# Inferring removal coefficients and pad stiffness from polysilicon grain relief

## The data

A polysilicon film has two classes of grains that polish at different rates. It is finished on a compliant soft pad. Class 1 covers the area fraction $f_1$, class 2 the fraction $f_2=1-f_1$. The relief $h=z_1-z_2$ is the mean surface height of class 1 minus that of class 2. Polishing starts from a flat surface, $h(0)=0$, at constant applied pressure $P$ and relative speed $v$.

The values below are made for this exercise and rounded as data are. The errors are standard errors, independent of one another. Times, $P$ and $v$ are first taken as free of error.

| Quantity | Value | Error |
|---|---|---|
| Applied pressure $P$ | 14000 Pa | – |
| Relative speed $v$ | 1.0 m/s | – |
| Area fraction $f_1$ | 0.40 | 0.02 |
| Relief $h_1$ after $t_1=$ 20 s | 7.6 nm | 0.1 nm |
| Relief $h_2$ after $2t_1$ | 10.4 nm | 0.1 nm |
| Relief $h_3$ after $3t_1$ | 11.4 nm | 0.1 nm |
| Mean thickness $L$ removed between 120 s and 180 s | 151 nm | 1 nm |

**Problem.** Find the Preston coefficients $K_1$ and $K_2$ of the two classes and the pad stiffness $k$, defined as pressure difference per unit relief. Give their standard errors. Use $h_3$ as a check, not as an input to the fit.

## The model

Three premises connect the data to the parameters.

1. Each class obeys Preston's law, $\mathrm{d}z_i/\mathrm{d}t=-K_i p_i v$, where $p_i$ is the mean pressure on that class.
2. The pad carries the applied load on both classes: $f_1p_1+f_2p_2=P$.
3. The pad responds linearly to relief: $p_1-p_2=kh$, with both classes in contact.

Premises 2 and 3 give

$$p_1=P+f_2kh,\qquad p_2=P-f_1kh .$$

Let $a_i=K_iPv$ be the removal rate of class $i$ at pressure $P$. The relief is positive, so class 1 is the slower one, and $s=a_2-a_1>0$. Subtracting the two removal laws gives

$$\frac{\mathrm{d}h}{\mathrm{d}t}=a_2\frac{p_2}{P}-a_1\frac{p_1}{P}=s-\frac{kD}{P}\,h,\qquad D=f_1a_2+f_2a_1 .$$

From a flat start the solution is

$$h(t)=h_s\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{P}{kD},\qquad h_s=\frac{Ps}{kD}=\frac{P(K_2-K_1)}{k(f_1K_2+f_2K_1)} .$$

The relief saturates because the higher, slower grains take more pressure until both classes recede at the same rate. Note the crossed weights: each area fraction multiplies the coefficient of the *other* class.

**Contact.** At saturation the pressures are $p_1=Pa_2/D$ and $p_2=Pa_1/D$, both positive. On the way there $h$ rises from 0 to $h_s$, so $p_2$ falls from $P$ to $Pa_1/D$ and stays positive. Within this model, a flat start therefore keeps both classes in contact.

**Mean removal rate.** At saturation both classes recede at

$$R=\frac{a_1a_2}{D}.$$

At $t=0$ the area-averaged rate is $A=f_1a_1+f_2a_2$. The averaged rate is linear in $h$, so it relaxes with the same time constant:

$$M(t)=R+(A-R)e^{-t/\tau}.$$

## Why three kinds of data are needed

The saturated relief alone fixes one combination of $K_1$, $K_2$ and $k$. The time dependence adds $\tau$, and with it the initial slope $s=h_s/\tau$. That makes two equations for the three unknowns $a_1$, $a_2$ and $k$. The late removal rate $R$ supplies the third.

## Step 1: relief curve

Let $q=e^{-t_1/\tau}$. Since $h_2/h_1=(1-q^2)/(1-q)=1+q$,

$$q=\frac{h_2}{h_1}-1,\qquad \tau=-\frac{t_1}{\ln q},\qquad h_s=\frac{h_1}{1-q}.$$

This requires $h_1<h_2<2h_1$, which the data satisfy. The results are $q=$ 0.368, $\tau=$ 20.0 s and $h_s=$ 12.0 nm. The initial slope is $s=$ 0.601 nm/s.

**Check with the third reading.** The model predicts $h(3t_1)=h_1(1+q+q^2)=$ 11.43 nm. In terms of the readings this is $h_2+(h_2-h_1)^2/h_1$, so the difference between prediction and reading has the standard error

$$\sigma_h\sqrt{(1+2q)^2+(2q+q^2)^2+1}=0.22\ \text{nm}.$$

The reading of 11.4 nm agrees with the prediction within this error.

The plot below shows the relief curve $h(t)$ with $\tau=$ 20.0 s and $h_s=$ 12.0 nm, at the applied pressure of 14000 Pa and the speed of 1.0 m/s, together with the three readings. The curve passes through the first two readings by construction; the third, which was not used in the fit, lies close to it. By then the relief has covered most of the way to its saturated value.

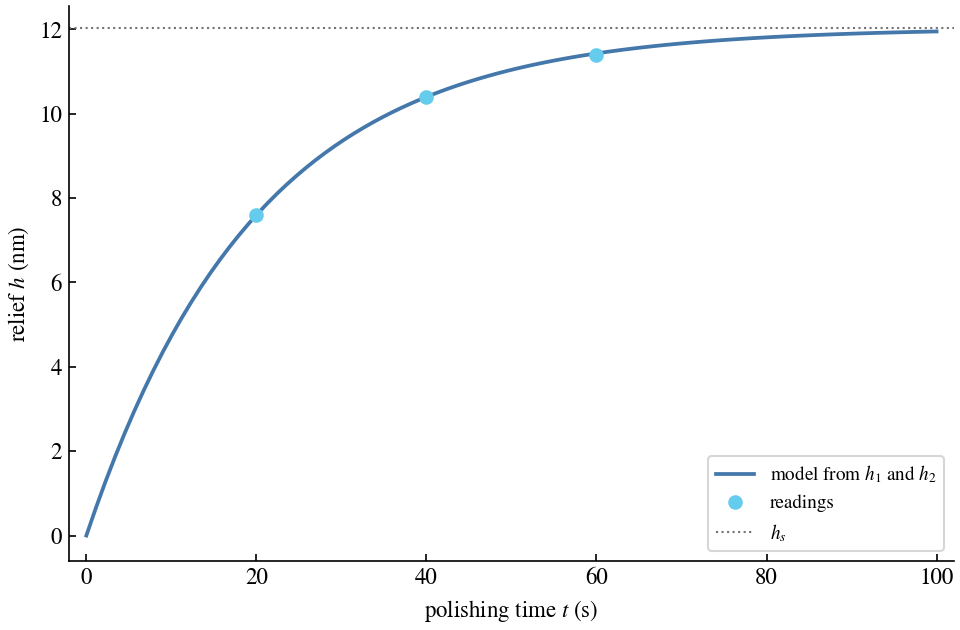

## Step 2: the two removal rates

Take $R=L/T$, with $T$ the length of the late interval. This gives $R=$ 2.517 nm/s. Inserting $a_2=a_1+s$ and $D=a_1+f_1s$ into $RD=a_1a_2$ yields

$$a_1^2+(s-R)a_1-f_1sR=0 .$$

The product of the roots is $-f_1sR<0$, so there is one positive root:

$$a_1=\frac{R-s+w}{2},\qquad w=\sqrt{(R-s)^2+4f_1sR}.$$

Hence $a_1=$ 2.192 nm/s and $a_2=$ 2.793 nm/s. The coefficients follow from $K_i=a_i/(Pv)$.

The late interval starts at $6t_1$ and ends at $9t_1$. Integrating $M(t)$ over it shows that the unfinished relaxation adds

$$(A-R)\,\tau\,(q^6-q^9)=0.0017\ \text{nm}$$

to the removed thickness. This is less than a hundredth of the error of $L$, which justifies setting $R=L/T$ here.

## Step 3: the pad stiffness

With $D=a_1+f_1s=$ 2.432 nm/s,

$$k=\frac{P}{\tau D}=287\ \text{Pa/nm}.$$

At saturation the slower grains carry 1.15 times the applied pressure and the faster grains 0.901 times.

## How the errors carry through

All errors are propagated to first order. A small change in a quantity is written with $\delta$, and independent contributions are added in squares.

**Relief curve.** From $\delta q=[\delta h_2-(1+q)\,\delta h_1]/h_1$ and with $\lambda=t_1/\tau=-\ln q$,

$$\delta h_s=\frac{\delta h_2-2q\,\delta h_1}{(1-q)^2},\qquad \frac{\delta\tau}{\tau}=\frac{\delta q}{q\lambda}.$$

The errors are 0.3 nm for $h_s$ and 1.2 s for $\tau$. Both depend on the same two readings, so the error of $s=h_s/\tau$ has to be formed from those readings:

$$\frac{\delta s}{s}=\frac{c_1\,\delta h_1+c_2\,\delta h_2}{h_1},$$

$$c_1=\frac{1+q}{q\lambda}-\frac{2q}{1-q},\qquad c_2=\frac{1}{1-q}-\frac{1}{q\lambda}.$$

This gives $\sigma_s=$ 0.022 nm/s.

**Removal rates.** Differentiating the quadratic equation and using $2a_1+s-R=w$ gives

$$\delta a_1=\frac{(f_1R-a_1)\,\delta s+D\,\delta R+sR\,\delta f_1}{w},$$

$$\delta a_2=\frac{(a_2-f_2R)\,\delta s+D\,\delta R+sR\,\delta f_1}{w}.$$

With $\sigma_R=\sigma_L/T$, the errors are 0.023 nm/s for $a_1$ and 0.023 nm/s for $a_2$. They are correlated. The error of the difference $a_2-a_1$ is $\sigma_s$, which is smaller than the value obtained by adding the two errors in squares as if they were independent.

**Stiffness.** From $k=P/(\tau D)$, $\delta k/k=-\delta\tau/\tau-\delta D/D$, where

$$\delta D=\frac{(f_1a_2-f_2a_1)\,\delta s+D\,\delta R+s(a_1+a_2)\,\delta f_1}{w}.$$

Collecting the independent readings, with $b=s(f_1a_2-f_2a_1)/(wD)$,

$$\frac{\delta k}{k}=\frac{1}{h_1}\left[\left(\frac{1+q}{q\lambda}-b\,c_1\right)\delta h_1-\left(\frac{1}{q\lambda}+b\,c_2\right)\delta h_2\right]-\frac{\delta R}{w}-\frac{s(a_1+a_2)}{wD}\,\delta f_1 .$$

The relief readings contribute 96 percent of the variance of $k$. A better value of $k$ therefore calls for better relief readings before better thickness readings.

**Pressure and speed.** Neither $P$ nor $v$ enters the values of $a_1$, $a_2$ and $\tau$. A small relative error $\varepsilon_P$ in pressure and $\varepsilon_v$ in speed therefore changes both $K_i$ by the relative amount $-\varepsilon_P-\varepsilon_v$ and $k$ by $+\varepsilon_P$. The ratio $K_2/K_1$ is unaffected.

## Answer

| Parameter | Value | Standard error |
|---|---|---|
| $K_1$ | 0.1566 TPa⁻¹ | 0.0016 TPa⁻¹ |
| $K_2$ | 0.1995 TPa⁻¹ | 0.0017 TPa⁻¹ |
| $k$ | 287 Pa/nm | 18 Pa/nm |

The unit TPa⁻¹ follows from Preston's law: a removal rate divided by pressure and speed is an inverse pressure.

## Choosing the reading times

The same formulas tell how to place two relief readings at $t_1$ and $2t_1$. For $t_1\ll\tau$ the readings lie on the nearly straight start of the curve, and

$$\sigma_{h_s}\to\sqrt5\,\sigma_h\left(\frac{\tau}{t_1}\right)^2 .$$

In this limit, halving $t_1$ quadruples the error of the saturated relief.

For the time constant, inserting $h_1=h_s(1-q)$ gives

$$\frac{\sigma_\tau}{\tau}=\frac{\sigma_h}{h_s}\,E(\lambda),\qquad E(\lambda)=\frac{\sqrt{1+(1+q)^2}}{(1-q)\,q\lambda},\qquad q=e^{-\lambda}.$$

$E$ diverges at both ends: for small $\lambda$ because the curvature is not resolved, for large $\lambda$ because both readings sit on the plateau. Between $\lambda=1/5$ and $\lambda=4$ its minimum lies at $\lambda=$ 1.57. For the inferred $\tau$ this means a first reading at 31 s and a second at twice that time. With the same reading error, the error of $\tau$ would then be 0.83 times its present value.